The outermost bump of a flip chip: a four-bump model and the shear-lag formula

A symmetric row of four bumps has two inner and two outer bumps. Their loads follow from two linear equations. The solution has the same hyperbolic form as the shear-lag formula for a smeared bump layer, and it shows how to read the load of one bump from that formula.

1. Model and conventions

A narrow strip of die lies above an equally long strip of carrier. The strip has width w and contains one row of bumps at pitch p. The x axis runs along the row, with x = 0 at its centre. Index 1 denotes the die and index 2 the carrier.

The premises are:

• Frictionless fixtures keep both strips flat. They supply moments and normal forces, but no force along x.
• Each strip has thickness hᵢ and a uniform axial strain through its thickness. The in-plane modulus Eᵢ is axial stress divided by mechanical strain. The strips are free to contract sideways, so Eᵢ is Young's modulus.
• Each bump acts at a point as a linear spring of shear stiffness K.
• All properties are constant between the stress-free temperature T₀ and the final temperature T.

The temperature change is ΔT = T − T₀. The expansion mismatch is Δα = α₂ − α₁, carrier minus die. At each bump, δ is the carrier displacement minus the die displacement, and F = Kδ is the force of the bump on the die, positive along +x.

Two combinations carry all the strip data:

s = [1/(E₁h₁) + 1/(E₂h₂)]/w
q = p s K

Here s is the combined strain per unit of transferred force. The pure number q compares the stiffness of a bump with that of the strip segments between bumps. The free mismatch over one pitch is g = p Δα ΔT.

2. Four bumps, two equations

The bumps sit at x = ±p/2 and x = ±3p/2. By symmetry, the displacements are odd in x, so the unknowns are δ₁ at p/2 and δ₂ at 3p/2.

Start with the segment between these two bumps. Beyond the outer bump the die is free, so force balance gives a die tension F₂ in this segment. The carrier has the opposite axial force. The carrier strain minus the die strain is therefore Δα ΔT − sF₂, and over one pitch

δ₂ − δ₁ = g − p s K δ₂ = g − qδ₂.

The central segment runs from −p/2 to p/2. Its die tension is F₁ + F₂, and the mismatch changes from −δ₁ to δ₁:

2δ₁ = g − q(δ₁ + δ₂).

Subtracting the second equation from the first removes g and gives δ₂ = (3 + q)δ₁. Insertion into the first equation gives

δ₁ = g/(q² + 4q + 2)
δ₂ = g(3 + q)/(q² + 4q + 2).

The load ratio is F₂/F₁ = 3 + q. For q → 0 the strips are rigid compared with the bumps, and the ratio is 3, the ratio of the distances from the centre. Compliant strips raise the ratio, because the outer bump then shields the inner one.

3. Numbers for gold bumps

Take a model die on a model ceramic carrier. The assumed moduli are E₁ = 85 GPa and E₂ = 350 GPa, and the assumed expansion coefficients are α₁ = 6 ppm/K and α₂ = 7 ppm/K. The thicknesses are h₁ = 100 µm and h₂ = 500 µm. Pitch and strip width are p = 150 µm and w = 150 µm. The assembly is stress-free at 500 K and is cooled to 300 K.

Each bump is a square gold column of side a = 50 µm and height H = 20 µm. The model treats it as a crystal with cube axes along the row and along the column, in homogeneous simple shear. Its stiffness is then K = C₄₄a²/H. With C₄₄ = 42 GPa (room temperature, compiled value, Blaschke), K = 5.25 N/µm.

The intermediate values are:

Δα ΔT = −200 × 10⁻⁶
g = −30 nm
q = 0.648

The two bumps carry:

inner: δ₁ = −5.99 nm, F₁ = −0.0314 N
outer: δ₂ = −21.8 nm, F₂ = −0.115 N

The negative sign at positive x means that the carrier pulls the die towards the centre. The mean shear stress in the outer bump has magnitude 45.9 MPa. The load ratio is 3.65. These loads belong to the model, since they rest on the assumed strip data.

4. The general statement for a smeared layer

Now spread the bumps into a continuous layer with shear stiffness per area k = K/(wp). The shear stress on the die is τ = kδ. The strips end at x = ±L.

Let P(x) be the die tension, as a force. Force balance and compatibility read

dP/dx = −w k δ
dδ/dx = Δα ΔT − sP.

Differentiating the second equation and using the first gives

d²δ/dx² = b²δ, with b² = k w s = k[1/(E₁h₁) + 1/(E₂h₂)].

Symmetry requires δ(0) = 0. The free end requires P(L) = 0, so dδ/dx = Δα ΔT at x = L. Hence

τ(x) = k Δα ΔT sinh(bx)/[b cosh(bL)].

At the edge,

τ(L) = k Δα ΔT tanh(bL)/b,

which tends to k Δα ΔT/b for bL ≫ 1. The length 1/b sets the width of the loaded edge zone. In the present model 1/b = 186 µm.

The smeared and discrete models share one parameter: b²p² = kwsp² = psK = q, so bp = √q = 0.805.

5. From four bumps to any number

Place N bumps on each side of the centre, at xₙ = (n − 1/2)p for n = 1 to N. Each bump owns a cell of length p, so the half-length is L = Np. The last half pitch is a free overhang. It carries no axial force and does not affect the bump loads.

Between neighbouring bumps, compatibility gives δₙ₊₁ − δₙ = g − psPₙ, where Pₙ is the die tension in that segment. Force balance at bump n gives Pₙ₋₁ − Pₙ = Kδₙ. Subtracting neighbouring compatibility equations yields

δₙ₊₁ − 2δₙ + δₙ₋₁ = qδₙ.

Symmetry sets δ₀ = −δ₁. The free end is included by defining δ_(N+1) = δ_N + g, since no force acts beyond the last bump.

Try δₙ = C sinh[(n − 1/2)θ]. This satisfies the symmetry condition. Its second difference is 4 sinh²(θ/2) δₙ, so the recursion fixes θ through

2 sinh(θ/2) = √q = bp.

The end condition becomes 2C cosh(Nθ) sinh(θ/2) = g, which gives C = g/[bp cosh(Nθ)] = Δα ΔT/[b cosh(Nθ)]. The load of bump n is therefore

Fₙ = K Δα ΔT sinh(βxₙ)/[b cosh(βL)], with β = θ/p.

This is the smeared formula multiplied by the cell area wp, with one change: b inside the hyperbolic functions is replaced by β. The factor 1/b in front stays as it is. Here θ = 0.784, to be compared with bp = 0.805.

For N = 2 the identity cosh θ = 1 + q/2 turns this expression back into the result of section 2. The ratio becomes sinh(3θ/2)/sinh(θ/2) = 1 + 2 cosh θ = 3 + q, and the denominator becomes cosh(2θ) = (q² + 4q + 2)/2.

The smeared result follows by refining the row. Keep L, w, k and the strip data fixed and let p = L/N go to zero. Then bp → 0, θ/(bp) → 1 and βL → bL, so the force per cell area tends to τ(x).

6. Three ways to read one bump from the smeared formula

The smeared formula gives a stress, whereas the outermost bump carries a force. Three readings suggest themselves:

A. Stress at the bump centre times cell area: wp τ(L − p/2).
B. Stress integrated over the last cell: (Δα ΔT/s){1 − cosh[b(L − p)]/cosh(bL)}.
C. Edge stress times cell area: wp τ(L).

The table compares them with the discrete solution. All forces are in newtons, and N counts the bumps on one side of the centre.

N | discrete | A: centre | B: cell | C: edge
1 | −0.0595 | −0.0603 | −0.0619 | −0.130
2 | −0.115 | −0.115 | −0.118 | −0.181
3 | −0.128 | −0.128 | −0.131 | −0.193
4 | −0.131 | −0.130 | −0.134 | −0.195
8 | −0.132 | −0.131 | −0.134 | −0.196

For the four-bump row, N = 2, the magnitudes from A, B and C differ from the discrete load by −0.072 %, 2.6 % and 58 %.

The small difference of A needs care. For small bp, the discrete value of δ₂/g is 3/2 − 5b²p²/2 to second order, while reading A gives 3/2 − 39b²p²/16. Reading A is then too large by the relative amount b²p²/24. At bp = 0.783 the two curves cross, and at the present bp = 0.805 reading A is slightly too small. The agreement in this row thus owes much to a nearby crossing.

7. What the edge value describes

Reading C has a precise counterpart in the discrete model. Beyond the last bump the strips expand freely for half a pitch, so the mismatch at the die edge is

δ(L) = δ_N + g/2.

The identity sinh[(N − 1/2)θ] = cosh(θ/2) sinh(Nθ) − sinh(θ/2) cosh(Nθ), with sinh(θ/2) = bp/2, then gives

δ(L) = Δα ΔT √(1 + b²p²/4) tanh(βL)/b.

The smeared edge mismatch is Δα ΔT tanh(bL)/b. Both expressions describe the displacement mismatch at the die edge, where there is no bump. The outermost bump sits half a pitch further in, and its load is smaller in magnitude than Kδ(L) by K|g|/2 = 0.0788 N.

8. Saturation with die size

For a long row, tanh(Nθ) → 1, and the outermost load tends to

F∞ = (K Δα ΔT/b) e^(−θ/2), with e^(−θ/2) = √(1 + b²p²/4) − bp/2.

In the model F∞ = −0.132 N. The smeared saturation value times cell area, K Δα ΔT/b, is −0.196 N. Their ratio is e^(θ/2) = 1.48, which tends to 1 as bp → 0.

The approach to saturation also has a closed form:

1 − F_N/F∞ = (1 + e^θ)/(1 + e^(2Nθ)).

For the four-bump row the shortfall is 13.3 %. Each further bump on either side adds 2θ to the exponent in the denominator, so enlarging a die that is already much longer than 1/β hardly changes its outermost load.

9. Stiff bumps

Written with the strip compliance, the outer load of the four-bump row is

F₂ = (Δα ΔT/s) q(3 + q)/(q² + 4q + 2).

The fraction is less than 1 for every positive q and tends to 1 as q → ∞. The load magnitude is therefore bounded by |Δα ΔT|/s = 0.243 N. This is the force that cancels the whole thermal mismatch in the segment next to the outer bump.

The three readings behave differently in this limit, with the strips and the pitch fixed:

• Reading A contains bp sinh(3bp/2)/cosh(2bp), which is less than bp e^(−bp/2). It falls to zero.
• Reading B contains 1 − cosh(bp)/cosh(2bp). It tends to 1, as the discrete load does.
• Reading C contains bp tanh(2bp). It grows without bound.

Of the three, reading B alone keeps the correct stiff-bump limit, because it counts the total force transferred in the last cell.

Reading A passes through a maximum and then falls away from the discrete load, while B levels off with it and C keeps rising. The curves give the outer load magnitude of the four-bump row in units of |Δα ΔT|/s against bp, with the strips and the pitch fixed and the bump stiffness K varied. The vertical line marks the gold bumps of section 3, at bp = 0.805, where A and B both lie close to the discrete load.

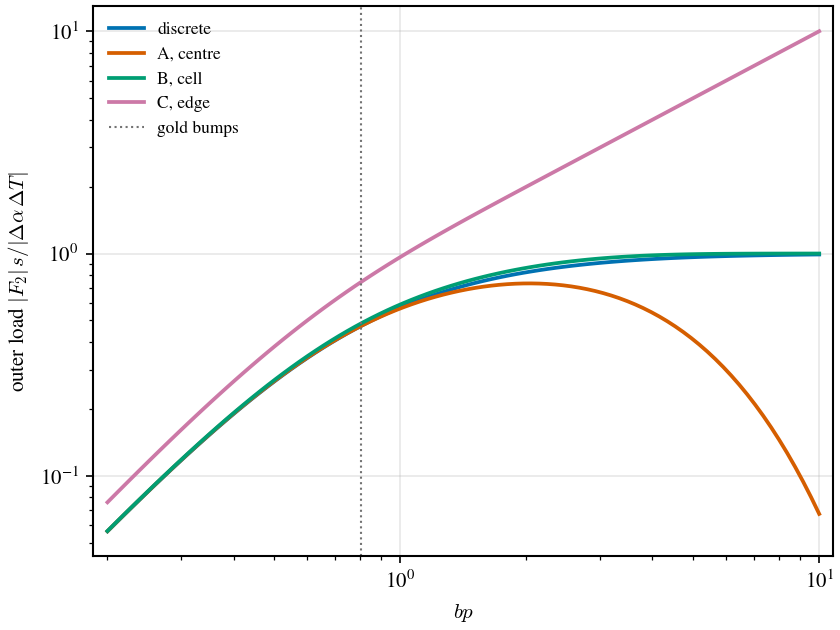

10. Worked exercises

Exercise 1. Find the load of a row with just two bumps.

Solution. With one bump on each side, the central segment has die tension F₁, so 2δ₁ = g − qδ₁ and F₁ = Kg/(2 + q). The model gives −0.0595 N, the first discrete entry in the table.

Exercise 2. The gold columns of the four-bump row are shortened to a quarter of their height. By what factor does the outermost load rise?

Solution. K and q become four times as large, so q = 2.59. The load becomes −0.185 N, a factor of 1.61. The factor is below 4 because the strips now take up more of the mismatch. Readings A, B and C give −0.173 N, −0.193 N and −0.390 N.

Exercise 3. How many bumps bring the outermost load within 1 % of saturation, with the original columns?

Solution. Set the shortfall (1 + e^θ)/(1 + e^(2Nθ)) to at most η. This requires

N ≥ ln[(1 + e^θ)/η − 1]/(2θ).

With η = 1 % the right side is 3.67. The smallest whole number is N = 4, which means 8 bumps in the full row.